\section*{Screened-charge trial function for two-electron ions}

\subsection*{Premises and conventions}

I consider two electrons in the field of a nucleus of charge $Ze$. I want an upper bound on their ground-state energy from a trial function with one parameter, and the bound on the ionisation energy that follows from it. My premises are these.

\begin{enumerate}
\item The nucleus is a point charge fixed at the origin, which is the limit of infinite nuclear mass. I treat $Z>0$ as a continuous parameter.
\item The electrons obey the nonrelativistic Schr\"odinger equation. The potential energy is the sum of the three Coulomb terms between the particles, with no external field and no spin-dependent term.
\item The full state is antisymmetric under exchange of the positions and spins of the two electrons.
\end{enumerate}

I measure lengths in Bohr radii and energies in hartree,
\begin{equation}
a_0=\frac{4\pi\varepsilon_0\hbar^2}{m_e e^2},\qquad
E_h=\frac{\hbar^2}{m_e a_0^2}=\frac{e^2}{4\pi\varepsilon_0 a_0},
\end{equation}
and I put the zero of energy at the configuration with all three particles at rest and infinitely far apart. With $r_i=|\mathbf r_i|$ and $r_{12}=|\mathbf r_1-\mathbf r_2|$ the Hamiltonian is
\begin{equation}\label{eq:H}
H=H_0+\frac{1}{r_{12}},\qquad
H_0=\sum_{i=1}^{2}\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right).
\end{equation}

Since $H$ commutes with the exchange of $\mathbf r_1$ and $\mathbf r_2$, it acts separately on symmetric and on antisymmetric functions of position. The third premise is met by pairing the former with the spin singlet and the latter with a spin triplet. Both kinds are therefore admitted, and because $H$ contains no spin I can work with spatial functions throughout. I write $E_0$ for the lowest point of the spectrum of $H$.

I use three known results without proof. First, the one-electron operator $-\frac12\nabla^2-Z/r$ has the bound levels $-Z^2/(2n^2)$, $n=1,2,\dots$, and a continuum starting at zero; its lowest level is nondegenerate, with eigenfunction proportional to $e^{-Zr}$. Second, by Kato's theorem for Coulomb potentials, $H$ is self-adjoint and bounded below on the square-integrable functions whose Laplacian is square-integrable. Third, by the Hunziker--van Winter--Zhislin theorem, the continuum (the essential spectrum) of $H$ starts at the ground-state energy of the ion with one electron removed,
\begin{equation}\label{eq:th}
E_{\mathrm{th}}=-\frac{Z^2}{2},
\end{equation}
and any point of the spectrum below $E_{\mathrm{th}}$ is an isolated eigenvalue, that is, a bound state. I define the ionisation energy as
\begin{equation}\label{eq:iondef}
E_{\mathrm{ion}}=E_{\mathrm{th}}-E_0 .
\end{equation}
When it is positive, it is the least energy that removes one electron from the ground state.

\subsection*{The variational inequality}

Let $\psi$ be a normalised function in the domain of $H$. By the spectral theorem it defines a probability distribution $d\mu(\lambda)$ of energies, concentrated on the spectrum and hence on $\lambda\ge E_0$. The mean of this distribution is $\langle\psi|H|\psi\rangle$, so
\begin{equation}\label{eq:var}
\langle\psi|H|\psi\rangle-E_0=\int(\lambda-E_0)\,d\mu(\lambda)\ge0 .
\end{equation}
The integrand is positive for $\lambda>E_0$. Equality therefore requires all the weight to sit at $E_0$, which means $H\psi=E_0\psi$; for a function that is not an eigenfunction the inequality is strict.

I can also choose $\psi$ with all its weight in an arbitrarily short interval above $E_0$, because $E_0$ belongs to the spectrum. Thus $E_0$ is the infimum of $\langle\psi|H|\psi\rangle$ over normalised functions. The expectation value in any one function is an upper bound on $E_0$, and a number that lies at or below the expectation value in every function is a lower bound.

\subsection*{The trial function and the one-electron integrals}

The ground state of $H_0$ is proportional to $e^{-Z(r_1+r_2)}$. I keep this form and replace $Z$ in the exponent by a free parameter $\zeta>0$:
\begin{equation}\label{eq:trial}
\psi_\zeta(\mathbf r_1,\mathbf r_2)=\phi(r_1)\,\phi(r_2)
=\frac{\zeta^3}{\pi}\,e^{-\zeta(r_1+r_2)},\qquad
\phi(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r}.
\end{equation}
The function is symmetric, so it describes a spin singlet. The Hamiltonian keeps the true charge $Z$ while $\zeta$ is varied.

The radial integrals I need reduce to
\begin{equation}\label{eq:gamma}
\int_0^\infty x^n e^{-bx}\,dx=\frac{n!}{b^{\,n+1}},\qquad b>0,\quad n=0,1,2,\dots,
\end{equation}
which follows by differentiating the case $n=0$ repeatedly with respect to $b$. The probability of finding a given electron between $r$ and $r+dr$ is
\begin{equation}\label{eq:P}
P(r)\,dr=4\pi r^2\phi^2\,dr=4\zeta^3r^2e^{-2\zeta r}\,dr
=\tfrac12x^2e^{-x}\,dx,\qquad x=2\zeta r .
\end{equation}
Equation~\eqref{eq:gamma} then gives, for integers $k\ge-2$,
\begin{equation}\label{eq:moments}
\langle r^k\rangle=\frac{1}{2(2\zeta)^k}\int_0^\infty x^{k+2}e^{-x}\,dx
=\frac{(k+2)!}{2\,(2\zeta)^k}.
\end{equation}
The case $k=0$ confirms that $\phi$, and with it $\psi_\zeta$, is normalised. The cases $k=-1$ and $k=1$ give
\begin{equation}\label{eq:rinv}
\left\langle\frac1r\right\rangle=\zeta,\qquad
\langle r\rangle=\frac{3}{2\zeta}.
\end{equation}

For the kinetic energy I apply the radial Laplacian, using $\phi'=-\zeta\phi$:
\begin{equation}\label{eq:lap}
-\frac12\nabla^2\phi=-\frac{1}{2r^2}\frac{d}{dr}\left(r^2\frac{d\phi}{dr}\right)
=\left(\frac{\zeta}{r}-\frac{\zeta^2}{2}\right)\phi .
\end{equation}
There is no delta function at the origin, since the flux $4\pi r^2\phi'$ through a small sphere vanishes with its radius. The right side is square-integrable because $\langle r^{-2}\rangle$ is finite by \eqref{eq:moments}. Hence $\psi_\zeta$ lies in the domain of $H$, and \eqref{eq:var} applies to it. Multiplying \eqref{eq:lap} by $\phi$ and integrating, I find
\begin{equation}
\left\langle-\frac12\nabla^2\right\rangle=\zeta\cdot\zeta-\frac{\zeta^2}{2}=\frac{\zeta^2}{2}.
\end{equation}

In the product state each one-electron operator has the same expectation value as in $\phi$, because the integral over the other electron equals one. The two electrons contribute equally, so the total kinetic energy and the total attraction to the nucleus are
\begin{equation}\label{eq:TV}
T=\zeta^2,\qquad V_{ne}=-2Z\zeta .
\end{equation}

\subsection*{The electron repulsion}

The density $\psi_\zeta^2$ does not depend on the directions of $\mathbf r_1$ and $\mathbf r_2$. I can therefore average any function $f(r_{12})$ over directions first and do the radial integrals afterwards. Let $u$ be the cosine of the angle between the two vectors; for isotropic directions it is uniformly distributed on $[-1,1]$. At fixed radii I change variable from $u$ to $w=r_{12}$, using
\begin{equation}
w^2=r_1^2+r_2^2-2r_1r_2u,\qquad w\,dw=-r_1r_2\,du .
\end{equation}
The angular average becomes
\begin{equation}\label{eq:avg}
\bar f(r_1,r_2)=\frac12\int_{-1}^{1}f\,du
=\frac{1}{2r_1r_2}\int_{|r_1-r_2|}^{r_1+r_2}f(w)\,w\,dw .
\end{equation}
I write $r_<$ and $r_>$ for the smaller and the larger radius. For $f=1/w$ the last integrand is one and the interval has length $2r_<$, so
\begin{equation}\label{eq:avginv}
\overline{\left(\frac{1}{r_{12}}\right)}=\frac{2r_<}{2r_<r_>}=\frac{1}{r_>}.
\end{equation}

Both $\bar f$ and the weight $P(r_1)P(r_2)$ are symmetric in the two radii. The regions $r_2>r_1$ and $r_1>r_2$ thus contribute equally, and
\begin{equation}\label{eq:double}
\langle f(r_{12})\rangle=2\int_0^\infty dr_1\,P(r_1)\int_{r_1}^\infty dr_2\,P(r_2)\,\bar f(r_1,r_2).
\end{equation}
I insert \eqref{eq:avginv} and put $x=2\zeta r_1$, $y=2\zeta r_2$, so that $1/r_>=2\zeta/y$. The prefactor is $2\cdot\frac12\cdot\frac12\cdot2\zeta=\zeta$, and the repulsion energy is
\begin{equation}
V_{ee}=\left\langle\frac{1}{r_{12}}\right\rangle
=\zeta\int_0^\infty dx\,x^2e^{-x}\int_x^\infty dy\,y\,e^{-y}.
\end{equation}
One integration by parts gives the inner integral,
\begin{equation}\label{eq:inner}
\int_x^\infty y\,e^{-y}\,dy=(1+x)\,e^{-x},
\end{equation}
and \eqref{eq:gamma} with $b=2$ gives the outer one:
\begin{equation}\label{eq:Vee}
V_{ee}=\zeta\int_0^\infty(x^2+x^3)\,e^{-2x}\,dx
=\zeta\left(\frac14+\frac38\right)=\frac58\,\zeta .
\end{equation}

\subsection*{Minimisation}

Adding \eqref{eq:TV} and \eqref{eq:Vee}, I obtain the trial energy
\begin{equation}\label{eq:E}
E(\zeta)=\langle\psi_\zeta|H|\psi_\zeta\rangle=\zeta^2-2Z\zeta+\frac58\,\zeta .
\end{equation}
Each $\zeta>0$ gives an upper bound on $E_0$, so the best bound of the family is the least value of $E(\zeta)$. Completing the square,
\begin{equation}\label{eq:square}
E(\zeta)=\left[\zeta-\left(Z-\frac5{16}\right)\right]^2-\left(Z-\frac5{16}\right)^2 .
\end{equation}
For $Z\le5/16$ this increases on the whole range $\zeta>0$; it approaches zero as $\zeta\to0$ and has no minimum among normalisable functions. From here on I take $Z>5/16$. The square bracket can then be made to vanish, and the minimum is
\begin{equation}\label{eq:result}
\boxed{\;\zeta_*=Z-\frac5{16},\qquad E_*=E(\zeta_*)=-\left(Z-\frac5{16}\right)^2.\;}
\end{equation}

To decide whether $E_*$ can equal $E_0$, I apply $H$ to the trial function with the help of \eqref{eq:lap}:
\begin{equation}\label{eq:local}
\frac{H\psi_\zeta}{\psi_\zeta}
=-\zeta^2+(\zeta-Z)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1{r_{12}} .
\end{equation}
At fixed radii the last term changes with the angle between the electrons and the other terms do not. The ratio is therefore not constant for any $\zeta$, the trial function is not an eigenfunction, and the bound is strict:
\begin{equation}\label{eq:upper}
E_0<E_* .
\end{equation}

\subsection*{Three consequences of the minimum}

\paragraph{Screening.} By \eqref{eq:lap}, the optimal orbital is the ground state of one electron bound to a point charge $\zeta_*$, which is less than $Z$ by $5/16$. I can identify this difference with a mean enclosed charge. The fraction of one electron's cloud that lies inside the radius $r$ is
\begin{equation}
Q(r)=\int_0^rP(r')\,dr'=1-e^{-x}\left(1+x+\frac{x^2}{2}\right),\qquad x=2\zeta r .
\end{equation}
If I take the outer electron's radius as the last variable of integration in \eqref{eq:double}, the inner electron enters through $Q$, and $V_{ee}=2\langle Q/r\rangle$. The whole potential energy is then
\begin{equation}
V_{ne}+V_{ee}=-2\left\langle\frac{Z-Q(r)}{r}\right\rangle=-2(Z-\sigma)\left\langle\frac1r\right\rangle,
\qquad
\sigma=\frac{\langle Q/r\rangle}{\langle1/r\rangle}.
\end{equation}
Evaluating the ratio with \eqref{eq:P} and \eqref{eq:gamma},
\begin{equation}
\sigma=\int_0^\infty x\,e^{-x}\left[1-e^{-x}\left(1+x+\frac{x^2}{2}\right)\right]dx
=1-\frac14-\frac14-\frac3{16}=\frac5{16}.
\end{equation}
The screening constant is thus the fraction of one electron's charge that lies nearer to the nucleus than the other electron, averaged with the weight $P(r)/r$. It does not depend on $Z$, because both clouds scale with the same length $1/\zeta$. By \eqref{eq:rinv}, screening enlarges the mean radius by the factor $Z/\zeta_*$ over that of the ground state of $H_0$.

\paragraph{Virial relation.} The potential energy is $V=V_{ne}+V_{ee}=-2\zeta_*\zeta$ and the kinetic energy is $T=\zeta^2$. Hence
\begin{equation}
2T+V=2\zeta(\zeta-\zeta_*)=\zeta\,\frac{dE}{d\zeta}.
\end{equation}
Within this family, stationarity is equivalent to the Coulomb virial relation $2T+V=0$. At the minimum $T=-E_*$ and $V=2E_*$.

\paragraph{First-order perturbation theory.} At $\zeta=Z$ the trial function is the ground state of $H_0$, with eigenvalue $-Z^2$. If I regard $1/r_{12}$ as a perturbation, the first-order shift is its expectation value in this state, $5Z/8$ by \eqref{eq:Vee}. The energy through first order is therefore a member of the family \eqref{eq:E} and is itself an upper bound:
\begin{equation}\label{eq:first}
E(Z)=-Z^2+\frac58\,Z,\qquad E_*=E(Z)-\left(\frac5{16}\right)^2 .
\end{equation}
Optimising the exponent lowers this bound by the same amount for every $Z>5/16$.

\subsection*{Binding and the ionisation energy}

If $E_*<E_{\mathrm{th}}$, then by \eqref{eq:upper} the spectrum reaches below the continuum, and the ion has a bound ground state. With \eqref{eq:th} and \eqref{eq:result} this condition reads $(Z-5/16)^2>Z^2/2$. Both $Z-5/16$ and $Z$ are positive, so I can take square roots and obtain the equivalent condition $Z-5/16>Z/\sqrt2$. Solving for $Z$,
\begin{equation}\label{eq:Zb}
E_*<E_{\mathrm{th}}\quad\Longleftrightarrow\quad
Z>Z_{\mathrm b}=\frac{5/16}{1-1/\sqrt2}=\frac5{16}\left(2+\sqrt2\right)=1.067.
\end{equation}
The trial function thus proves that two electrons are bound for every integer charge $Z\ge2$.

The ion H$^-$ has $Z=1<Z_{\mathrm b}$. Its trial energy is $E_*=-(11/16)^2=-0.4727$ hartree, which lies 0.0273 hartree above the threshold $-1/2$ of a hydrogen atom and a free electron. No function of the form \eqref{eq:trial} binds the second electron. This does not show that H$^-$ is unbound: an upper bound that lies above the threshold is compatible both with $E_0=E_{\mathrm{th}}$ and with $E_0<E_{\mathrm{th}}$. I have established $Z>Z_{\mathrm b}$ as a sufficient condition for binding, and the calculation leaves the case $Z=1$ undecided.

The ion left behind after ionisation has one electron and no screening, so its energy is \eqref{eq:th} with the full charge $Z$. That energy carries no variational error. Subtracting \eqref{eq:upper} from it turns the upper bound on the total energy into a lower bound on the ionisation energy:
\begin{equation}\label{eq:ion}
E_{\mathrm{ion}}>E_{\mathrm{ion}}^{*}=E_{\mathrm{th}}-E_*
=\frac{Z^2}{2}-\frac58\,Z+\left(\frac5{16}\right)^2 .
\end{equation}
The two estimates have the same absolute error, $E_{\mathrm{ion}}-E_{\mathrm{ion}}^{*}=E_*-E_0$.

\subsection*{A bound on the error}

To limit $E_*-E_0$ I need a lower bound on $E_0$. Let $\chi=\psi_Z$ be the ground state of $H_0$, let $\psi$ be any normalised function in the domain of $H$, and define
\begin{equation}
p=|\langle\chi|\psi\rangle|^2,\qquad0\le p\le1 .
\end{equation}
I bound the two parts of $H$ separately in terms of $p$.

The spectrum of $H_0$ consists of sums of two one-electron energies. Its lowest level $-Z^2$ is nondegenerate, and the next one, with one electron in $n=1$ and the other in $n=2$, lies at $-Z^2/2-Z^2/8=-5Z^2/8$. The part of $\psi$ orthogonal to $\chi$ has weight $1-p$ and a mean energy no lower than this second level, so
\begin{equation}\label{eq:lowH0}
\langle\psi|H_0|\psi\rangle\ge-Z^2p-\frac58\,Z^2(1-p).
\end{equation}

For the repulsion I write the overlap as the scalar product of $r_{12}^{1/2}\chi$ with $r_{12}^{-1/2}\psi$. The Cauchy--Schwarz inequality gives
\begin{equation}\label{eq:CS}
p\le\langle\chi|r_{12}|\chi\rangle\,\langle\psi|r_{12}^{-1}|\psi\rangle .
\end{equation}
The mean separation follows by the method used for $V_{ee}$. With $f=w$, equation \eqref{eq:avg} yields
\begin{equation}
\overline{r_{12}}=\frac{(r_>+r_<)^3-(r_>-r_<)^3}{6\,r_>r_<}=r_>+\frac{r_<^2}{3r_>}.
\end{equation}
I insert this in \eqref{eq:double}, where the prefactor is now $2\cdot\frac12\cdot\frac12/(2\zeta)$:
\begin{equation}
\langle r_{12}\rangle=\frac1{4\zeta}\int_0^\infty dx\,x^2e^{-x}
\int_x^\infty dy\left(y^3+\frac{x^2y}{3}\right)e^{-y}.
\end{equation}
Three integrations by parts give $\int_x^\infty y^3e^{-y}dy=(x^3+3x^2+6x+6)e^{-x}$, and the second term is covered by \eqref{eq:inner}. Collecting powers of $x$ and using \eqref{eq:gamma},
\begin{equation}
\begin{aligned}
\langle r_{12}\rangle&=\frac1{4\zeta}\int_0^\infty\left(\frac43x^5+\frac{10}3x^4+6x^3+6x^2\right)e^{-2x}\,dx\\
&=\frac1{4\zeta}\left(\frac52+\frac52+\frac94+\frac32\right)=\frac{35}{16\,\zeta}.
\end{aligned}
\end{equation}
For $\chi$ I set $\zeta=Z$, and \eqref{eq:CS} becomes $\langle\psi|r_{12}^{-1}|\psi\rangle\ge16Zp/35$. Adding \eqref{eq:lowH0},
\begin{equation}
\langle\psi|H|\psi\rangle\ge p\left(-Z^2+\frac{16}{35}\,Z\right)+(1-p)\left(-\frac58\,Z^2\right).
\end{equation}
The right side is a weighted mean of the two brackets and cannot fall below the smaller one. The first bracket is the smaller when $3Z^2/8>16Z/35$, that is, for $Z>128/105$. In that range it lies at or below the expectation value in every $\psi$, and so
\begin{equation}\label{eq:bracket}
E_{\mathrm L}\le E_0<E_*,\qquad E_{\mathrm L}=-Z^2+\frac{16}{35}\,Z .
\end{equation}
The error of the screened-charge energy is consequently at most
\begin{equation}\label{eq:Delta}
\Delta=E_*-E_{\mathrm L}=\left(\frac58-\frac{16}{35}\right)Z-\left(\frac5{16}\right)^2 .
\end{equation}
The relative error $1-|E_*|/|E_0|$ increases with $|E_0|$, so it is at most $\Delta/|E_{\mathrm L}|$. By the same argument the relative error of $E_{\mathrm{ion}}^{*}$ is at most $\Delta/(E_{\mathrm{th}}-E_{\mathrm L})$. Since $\Delta$ is linear in $Z$ and both denominators are quadratic, both relative errors tend to zero as $Z\to\infty$ for the Hamiltonian \eqref{eq:H}.

The bracket \eqref{eq:bracket} confines $E_0$ between the two lower curves of the figure, where I plot the first-order energy $E(Z)$, the screened-charge energy $E_*$ and the lower bound, each divided by $Z^2$, against $Z$. The lower bound is $E_{\mathrm L}$ for $Z>128/105$ and $-5Z^2/8$ for smaller charges. The curve for $E_*$ falls below the threshold at $Z_{\mathrm b}=1.067$, and as $Z$ grows all three curves draw together towards $-1$, the value without repulsion.

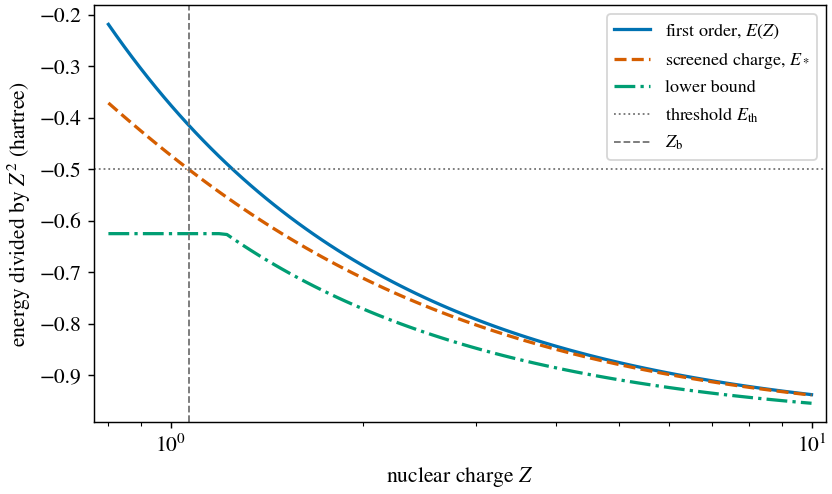

\subsection*{Numerical illustration: Li$^+$}

I take $Z=3$, which exceeds both $Z_{\mathrm b}$ and $128/105$, so the ion is bound and \eqref{eq:bracket} applies. The values below refer to the fixed-nucleus, nonrelativistic Hamiltonian \eqref{eq:H}. They are rounded to the digits shown and converted with $E_h=27.2114$ eV.

Equation \eqref{eq:result} gives $\zeta_*=2.6875$. The mean distance of an electron from the nucleus is then $0.558\,a_0$, against $0.500\,a_0$ without screening. From \eqref{eq:TV} and \eqref{eq:Vee} the three parts of the energy are, in hartree,
\begin{equation}
T=7.2227,\qquad V_{ne}=-16.1250,\qquad V_{ee}=1.6797,
\end{equation}
and their sum is
\begin{equation}
E_*=-7.2227\ \text{hartree}=-196.54\ \text{eV}.
\end{equation}
The residual ion Li$^{2+}$ has $E_{\mathrm{th}}=-4.5$ hartree, so \eqref{eq:ion} gives
\begin{equation}
E_{\mathrm{ion}}^{*}=2.7227\ \text{hartree}=74.09\ \text{eV}.
\end{equation}
The table sets these values beside the first-order energy \eqref{eq:first} and the lower bound \eqref{eq:bracket}.

\begin{center}
\begin{tabular}{lccc}
\hline
Energy $E$ & $E$ (hartree) & $E_{\mathrm{th}}-E$ (hartree) & $E_{\mathrm{th}}-E$ (eV)\\
\hline
First order, $E(Z)$ & $-7.1250$ & $2.6250$ & $71.43$\\
Screened charge, $E_*$ & $-7.2227$ & $2.7227$ & $74.09$\\
Lower bound, $E_{\mathrm L}$ & $-7.6286$ & $3.1286$ & $85.13$\\
\hline
\end{tabular}
\end{center}

Optimising the exponent lowers the first-order energy by 2.66 eV and raises the bound on the ionisation energy by the same amount. The remaining error is at most $\Delta=0.4059$ hartree, which limits the relative error to 5.32\,\% for the total energy and to 13.0\,\% for the ionisation energy. For Li$^+$ under the stated premises I have therefore shown that
\begin{equation}
-7.6286\le\frac{E_0}{E_h}<-7.2227,\qquad
74.09\ \text{eV}<E_{\mathrm{ion}}\le 85.13\ \text{eV}.
\end{equation}